\section{Even--odd page asymmetry: a wrong count of neighbours and its repair}

\subsection{Model and conventions}

Charge placed on one floating gate of a NAND array changes the threshold voltages of the cells around it. We define the threshold $V_i$ of cell $i$ as the control-gate voltage at which its floating gate reaches a fixed potential, with all other electrodes held at fixed read biases. The same biases are used for verification during programming and for a later read, so both operations measure the same function of the stored charges.

The form and sign of the coupling follow from two floating gates on different word lines. Let each have a total capacitance $C_T$, which includes the capacitance $C_G$ to its control gate and the mutual capacitance $C_m<C_T$. With charges $Q_1$, $Q_2$, potentials $\phi_1$, $\phi_2$ and a voltage $V$ on the first control gate,
\begin{equation}
\begin{aligned}
C_T\phi_1-C_m\phi_2&=Q_1+C_GV+q_1,\\
C_T\phi_2-C_m\phi_1&=Q_2+q_2,
\end{aligned}
\end{equation}
where the constants $q_1$ and $q_2$ collect the fixed electrodes. Eliminating $\phi_2$ gives
\begin{equation}
\phi_1=\frac{C_T\,(Q_1+C_GV+q_1)+C_m\,(Q_2+q_2)}{C_T^2-C_m^2}.
\end{equation}
At threshold $\phi_1$ has a fixed value, so changes of the two charges move the threshold by
\begin{equation}
\Delta V_1=u_1+g\,u_2,\qquad u_k=-\frac{\Delta Q_k}{C_G},\qquad g=\frac{C_m}{C_T}.
\label{eq:pair}
\end{equation}
We call $u_k$ the swing of cell $k$: it is the rise of that cell's threshold caused by its own charge. Added electrons give a positive swing, and a positive fraction $g$ of it appears in the other cell.

For the array we adopt the linear form of Eq.~\eqref{eq:pair} as a premise. A cell has the position $(n,b)$, where $n$ numbers the word lines and $b$ the bit lines, and it is called even or odd according to the parity of $b$. An interior cell has eight neighbours. The two on its own word line couple to it with the coefficient $g_x$, the two on its own bit line with $g_y$, and the four on the diagonals with $g_{xy}$. These coefficients are positive constants, and the coupling to more distant cells is set to zero. If erasure leaves every cell at the threshold $L_0$ and the swings are counted from that state, then at any moment
\begin{equation}
V_i=L_0+u_i+\sum_{j\in N(i)}g_{ij}u_j ,
\label{eq:lin}
\end{equation}
where $N(i)$ is the set of neighbours of cell $i$ and $g_{ij}=g_{ji}$ is the appropriate coefficient. The block is written under four further premises.

\begin{enumerate}
\item Each cell stores two bits as one of four target levels $L_0<L_1<L_2<L_3$. The target of cell $i$ is $T_i$, and $D=L_3-L_0$.
\item A page consists of the cells of one parity on one word line, and it receives both bits in a single operation. Word lines are written in ascending order, the even page before the odd page. Cell $(n,b)$ is therefore written at step
\begin{equation}
t=2n+p,\qquad p=\begin{cases}0,& b\ \text{even},\\ 1,& b\ \text{odd}.\end{cases}
\label{eq:order}
\end{equation}
\item A cell with $T_i>L_0$ lies below its target when its page begins. It receives electrons in increments, is verified after each, and is inhibited on reaching the target. The increments are taken as infinitesimal, so the cell stops at $V_i=T_i$. A cell with $T_i=L_0$ receives no charge and is not verified.
\item The charge of a cell does not change outside the writing of its own page.
\end{enumerate}

No swing is negative, because writing adds electrons. The sum in Eq.~\eqref{eq:lin} is then not negative either, and a cell that stops at or below $L_3$ has
\begin{equation}
0\le u_i\le D .
\label{eq:range}
\end{equation}
Thus $D$ is the maximum neighbour swing. The cell under study, the victim, is an interior cell with $T_i>L_0$ unless stated otherwise. We seek the largest value of its shift
\begin{equation}
s_i=V_i^{\mathrm f}-T_i ,
\end{equation}
where $V_i^{\mathrm f}$ is its threshold after the whole block has been written.

The numerical setting is a two-bit array of 40~nm half-pitch with $D=4$~V. Its geometry enters through the coupling coefficients, for which we assume the model values $g_x=0.05$, $g_y=0.07$ and $g_{xy}=0.01$. We also assume that the programmed levels are equally spaced by $a=L_2-L_1=L_3-L_2=1.2$~V, which puts the lowest of them at $\ell=L_1-L_0=D-2a=1.60$~V above the erased level. All numerical results below belong to this model array.

\subsection{A wrong attempt}

\textbf{The argument of this subsection is wrong, and so is its result.}

The verify loop puts the victim at its target $T_i$. According to Eq.~\eqref{eq:lin}, each programmed neighbour adds $g_{ij}u_j$ to the victim's threshold. In a completed block any of the eight neighbours may have been programmed, so the attempt writes the final threshold as
\begin{equation}
V_i^{\mathrm f}=T_i+\sum_{j\in N(i)}g_{ij}u_j
\qquad\text{(wrong)}.
\label{eq:wrongline}
\end{equation}
All coefficients are positive, and the sum is largest when each neighbour has the swing $D$. The two neighbours on the word line then contribute $2g_xD$, the two on the bit line $2g_yD$, and the four on the diagonals $4g_{xy}D$. The largest shift comes out as
\begin{equation}
S_{\mathrm w}=(2g_x+2g_y+4g_{xy})\,D
\qquad\text{(wrong)},
\label{eq:wrongresult}
\end{equation}
or 1.12~V in the model array. Even and odd cells have the same geometrical surroundings, so the attempt assigns this value to both. It concludes, wrongly, that the two pages of a word line suffer equal interference, and that a programmed state can spread over all but 0.08~V of the spacing to the next level.

\subsection{The symptom}

Equation~\eqref{eq:wrongline} predicts a shift when no charge has moved. Take a block in which two cells are programmed and all others remain erased: cell $(n-1,b)$ has the target $L_3$, and the victim $(n,b)$ has the target $L_1$. The first of these is written while all its neighbours are uncharged, so its swing is $D$. The victim is written afterwards, and its last verification finds the threshold $L_1$. Equation~\eqref{eq:wrongline} claims that a read of the finished block finds
\begin{equation}
V_i^{\mathrm f}=L_1+g_yD
\qquad\text{(wrong)},
\label{eq:symptom}
\end{equation}
which is higher by 0.28~V. Yet between that verification and the read, no cell has gained or lost charge. The two operations measure the same function of the same charges, and they must return the same value. The shift in this block is zero.

The contradiction extends to arbitrary data. The odd cells of the last word line form the last page of the block, so their thresholds stay where verification left them. Such a cell, away from the ends of its word line, has five neighbours. Equation~\eqref{eq:wrongline} gives it a positive shift whenever one of the five is charged, with a worst case of $(2g_x+g_y+2g_{xy})D=0.76$~V, although it cannot shift at all.

The warning is also visible in the derivation: the order of writing, Eq.~\eqref{eq:order}, was never used. If the two cells of the test block were written in the opposite order, the neighbour's charge would arrive after the victim had been inhibited, and the victim would shift upwards. A formula that does not distinguish these two histories cannot describe both.

\subsection{The faulty line}

The fault is in Eq.~\eqref{eq:wrongline}, where the sum includes neighbours that were programmed before the victim was verified. Equation~\eqref{eq:lin} is sound, and the step from Eq.~\eqref{eq:wrongline} to Eq.~\eqref{eq:wrongresult} adds the coefficients correctly.

To expose the hidden assumption, apply Eq.~\eqref{eq:lin} to the finished block and compare it with Eq.~\eqref{eq:wrongline}. The two agree if and only if
\begin{equation}
u_i=T_i-L_0 ,
\label{eq:hidden}
\end{equation}
that is, if the victim's own charge supplies the entire rise from the erased level to the target. The verify loop does not impose this condition. It senses the total threshold, which already contains the coupling from every neighbour charged so far, and it stops when that total equals $T_i$. A victim that has been raised by its neighbours therefore takes up fewer electrons.

The contribution of an earlier neighbour is thus already part of $T_i$, and Eq.~\eqref{eq:wrongline} counts it a second time. In the two-cell test the victim begins its page at $L_0+g_yD$ and needs the swing $\ell-g_yD=1.32$~V to reach $L_1$. Equation~\eqref{eq:hidden} gives it 1.60~V instead. The surplus is $g_yD$, the spurious shift of Eq.~\eqref{eq:symptom}.

\subsection{The mended derivation}

Two cells of one page are at least two bit lines apart and are not neighbours. Every neighbour of the victim is therefore written at a different step from the victim, and $N(i)$ divides into an earlier set and a later set,
\begin{equation}
N_<(i)=\{j\in N(i):t_j<t_i\},\qquad
N_>(i)=\{j\in N(i):t_j>t_i\}.
\end{equation}
From here on $u_j$ denotes the final swing of cell $j$. While the victim is being written, the earlier neighbours hold their final swings and the later neighbours have none. At its last verification, Eq.~\eqref{eq:lin} reads
\begin{equation}
T_i=L_0+u_i+\sum_{j\in N_<(i)}g_{ij}u_j .
\label{eq:verify}
\end{equation}
Solved page by page, with $u_j=0$ for the cells that stay erased, this equation determines every swing in the block. When the block is complete, Eq.~\eqref{eq:lin} reads
\begin{equation}
V_i^{\mathrm f}=L_0+u_i+\sum_{j\in N_<(i)}g_{ij}u_j+\sum_{j\in N_>(i)}g_{ij}u_j .
\label{eq:final}
\end{equation}
By the fourth premise, the victim's swing and the swings of its earlier neighbours are the same in both equations. They cancel on subtraction, leaving
\begin{equation}
s_i=\sum_{j\in N_>(i)}g_{ij}u_j .
\label{eq:shift}
\end{equation}
This replaces the faulty line. In the two-cell test no later neighbour is charged, and on the last page no later neighbour exists, so Eq.~\eqref{eq:shift} gives zero in both cases, as required.

It remains to sort the neighbours. Moving by one word line changes $t$ by $2$. Moving to an adjacent bit line changes $t$ by $+1$ from an even cell and by $-1$ from an odd cell. The resulting differences are listed below; a positive entry marks a later neighbour.

\begin{center}
\begin{tabular}{lcccc}
\hline
Neighbour & Number & Coefficient & $t_j-t_i$, even victim & $t_j-t_i$, odd victim\\
\hline
$(n-1,b)$ & 1 & $g_y$ & $-2$ & $-2$\\
$(n-1,b\pm1)$ & 2 & $g_{xy}$ & $-1$ & $-3$\\
$(n,b\pm1)$ & 2 & $g_x$ & $+1$ & $-1$\\
$(n+1,b)$ & 1 & $g_y$ & $+2$ & $+2$\\
$(n+1,b\pm1)$ & 2 & $g_{xy}$ & $+3$ & $+1$\\
\hline
\end{tabular}
\end{center}

For both parities, the three neighbours on the preceding word line are earlier and the three on the following word line are later. The two neighbours on the victim's own word line are later for an even victim and earlier for an odd one. An even cell thus has five later neighbours and an odd cell three. Inserting the maximum swing $D$ for each of them in Eq.~\eqref{eq:shift} gives the largest later shifts permitted by Eq.~\eqref{eq:range}:
\begin{equation}
\boxed{\;S_{\mathrm e}=(2g_x+g_y+2g_{xy})\,D,\qquad
S_{\mathrm o}=(g_y+2g_{xy})\,D\;}
\label{eq:result}
\end{equation}
For any data, $0\le s_i\le S_{\mathrm e}$ on even pages and $0\le s_i\le S_{\mathrm o}$ on odd pages. Cells at the edge of the block may lack some terms of the sum and obey the same bounds. The even--odd asymmetry is
\begin{equation}
S_{\mathrm e}-S_{\mathrm o}=2g_xD .
\label{eq:asym}
\end{equation}
It comes from the coupling along the word line together with the order of writing, in an array whose geometry makes no distinction between the parities.

The table also gives a condition under which the third premise holds. Before its page begins, a cell has been raised by its earlier neighbours by at most $(g_y+2g_{xy})D$ if it is even and $(2g_x+g_y+2g_{xy})D$ if it is odd. Every cell to be programmed therefore starts below its target if
\begin{equation}
(2g_x+g_y+2g_{xy})\,D<\ell .
\label{eq:cond}
\end{equation}
The model array satisfies this, with 0.76~V on the left and 1.60~V on the right.

\subsection{How closely the bounds are reached}

A later neighbour with the target $L_3$ is itself verified, so by Eq.~\eqref{eq:verify} its swing falls short of $D$ by the coupling it has already received. To find the effect on the shift, give the victim the target $L_1$, give its later neighbours the target $L_3$, and leave all other cells erased. The victim's swing is then $\ell$.

For an even victim, the two cells $(n,b\pm1)$ are written next, then $(n+1,b)$, and finally $(n+1,b\pm1)$. Call their swings $u_x$, $u_y$ and $u_{xy}$. Equations~\eqref{eq:verify} and \eqref{eq:shift} give
\begin{equation}
\begin{aligned}
u_x&=D-g_x\ell,\\
u_y&=D-g_y\ell-2g_{xy}u_x,\\
u_{xy}&=D-g_{xy}\ell-g_yu_x-g_xu_y,\\
s_{\mathrm e}&=2g_xu_x+g_yu_y+2g_{xy}u_{xy}.
\end{aligned}
\label{eq:evenpattern}
\end{equation}
For an odd victim, the diagonal cells $(n+1,b\pm1)$ are even and precede the cell $(n+1,b)$. Marking the swings in this case with a prime, we have
\begin{equation}
\begin{aligned}
u'_{xy}&=D-g_{xy}\ell,\\
u'_y&=D-g_y\ell-2g_xu'_{xy},\\
s_{\mathrm o}&=g_yu'_y+2g_{xy}u'_{xy}.
\end{aligned}
\label{eq:oddpattern}
\end{equation}
Each of these swings differs from $D$ by terms containing at least one coupling coefficient, and each enters the shift multiplied by another. The differences $S_{\mathrm e}-s_{\mathrm e}$ and $S_{\mathrm o}-s_{\mathrm o}$ are therefore of second order in the coefficients: these patterns reach the bounds of Eq.~\eqref{eq:result} to first order.

In the model array $s_{\mathrm e}=0.729$~V and $s_{\mathrm o}=0.324$~V, below their bounds by 0.031~V and 0.036~V. The maximum over all data lies between the pattern value and the bound for each parity. Since $s_{\mathrm e}$ exceeds $S_{\mathrm o}$, this even cell suffers a shift that no data can produce in a programmed odd cell.

\subsection{The size of the error}

Comparison of Eqs.~\eqref{eq:wrongresult} and \eqref{eq:result} shows that
\begin{equation}
S_{\mathrm w}=S_{\mathrm e}+S_{\mathrm o}.
\label{eq:sumrule}
\end{equation}
The wrong answer is twice the mean of the two correct bounds. In each pair of programmed neighbours, the cell written second shifts the cell written first, while the coupling in the opposite direction is absorbed by verification. The attempt counts both directions. Its excess for one parity equals the correct bound for the other:
\begin{equation}
\begin{aligned}
S_{\mathrm w}-S_{\mathrm e}&=(g_y+2g_{xy})\,D,\\
S_{\mathrm w}-S_{\mathrm o}&=(2g_x+g_y+2g_{xy})\,D.
\end{aligned}
\label{eq:excess}
\end{equation}

For a bound $S$, the cells of a programmed level $L_k$ lie between $L_k$ and $L_k+S$. Two adjacent programmed states are then separated by a guaranteed gap $a-S$. The table compares the results for the 40~nm model array with its 4~V swing.

\begin{center}
\begin{tabular}{lcc}
\hline
Quantity & Even cells & Odd cells\\
\hline
Wrong bound $S_{\mathrm w}$ (V) & 1.12 & 1.12\\
Correct bound $S$ (V) & 0.76 & 0.36\\
Excess $S_{\mathrm w}-S$ (V) & 0.36 & 0.76\\
Ratio $S_{\mathrm w}/S$ & 1.47 & 3.11\\
Gap from the wrong bound (V) & 0.08 & 0.08\\
Gap from the correct bound (V) & 0.44 & 0.84\\
\hline
\end{tabular}
\end{center}

The attempt overstates both shifts, the odd one by more, and misses the whole asymmetry of 0.40~V. Its own worst pattern confirms the error. With the victim at $L_1$, all eight neighbours at $L_3$ and the remaining cells erased, Eqs.~\eqref{eq:verify} and \eqref{eq:shift} give a shift of 0.703~V for an even victim and 0.319~V for an odd one. Both respect Eq.~\eqref{eq:result}, whereas the attempt predicts 1.12~V for each.

The erased state needs separate treatment, because a cell that stays erased is not verified and Eq.~\eqref{eq:verify} does not apply to it. With $u_i=0$, Eq.~\eqref{eq:lin} gives
\begin{equation}
V_i^{\mathrm f}-L_0=\sum_{j\in N(i)}g_{ij}u_j\le(2g_x+2g_y+4g_{xy})\,D
\qquad(T_i=L_0).
\label{eq:erased}
\end{equation}
The sum over all eight neighbours is therefore a valid bound for erased cells of either parity, and the attempt amounts to treating a verified cell as though its neighbours' earlier charge had gone uncompensated in the same way. The guaranteed gap between the erased state and $L_1$ is $\ell-S_{\mathrm w}=0.48$~V.

Finally, assume that reading requires a gap of $M=0.3$~V between adjacent states. The gap above the erased state meets this requirement. For the programmed states, the wrong bound leaves 0.08~V and calls for a reduction of all coupling coefficients by the fraction $1-(a-M)/S_{\mathrm w}$, or 20\%. The correct bounds leave 0.44~V on even pages and 0.84~V on odd pages. The model array meets the requirement with its coefficients unchanged, and its smallest guaranteed gap is that between the programmed states of the even pages.

The threshold shift of a programmed cell is plotted against $g_x$ at fixed $g_y=0.07$, $g_{xy}=0.01$, $D=4$~V and $\ell=1.60$~V, with the pattern values $s_{\mathrm e}$ and $s_{\mathrm o}$ lying just below their bounds. The two correct bounds coincide at $g_x=0$ and separate as $S_{\mathrm e}$ rises and $S_{\mathrm o}$ stays constant, while the wrong bound runs parallel to $S_{\mathrm e}$, higher by $S_{\mathrm o}$. At the model value $g_x=0.05$ only the wrong bound exceeds the allowed shift $a-M=0.90$~V, which $S_{\mathrm e}$ does not reach until $g_x=0.0675$.

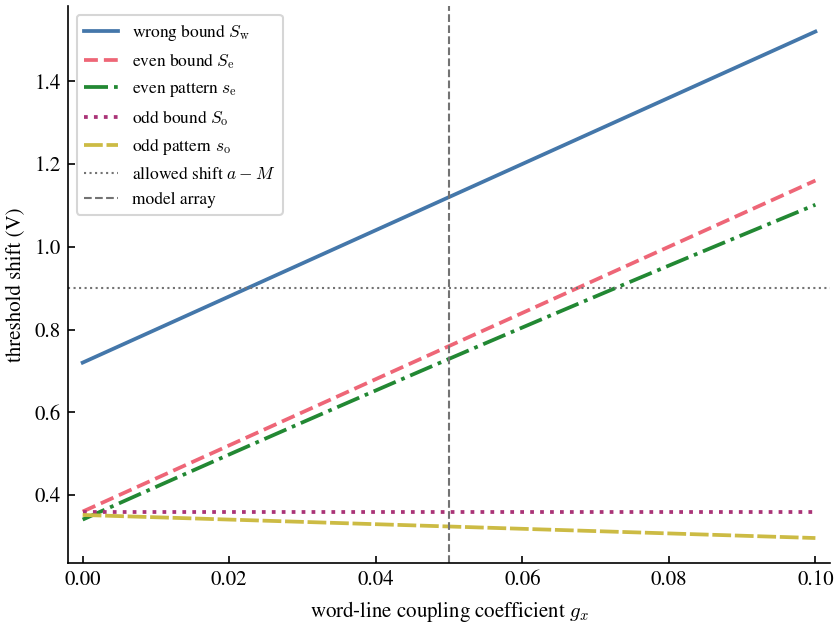

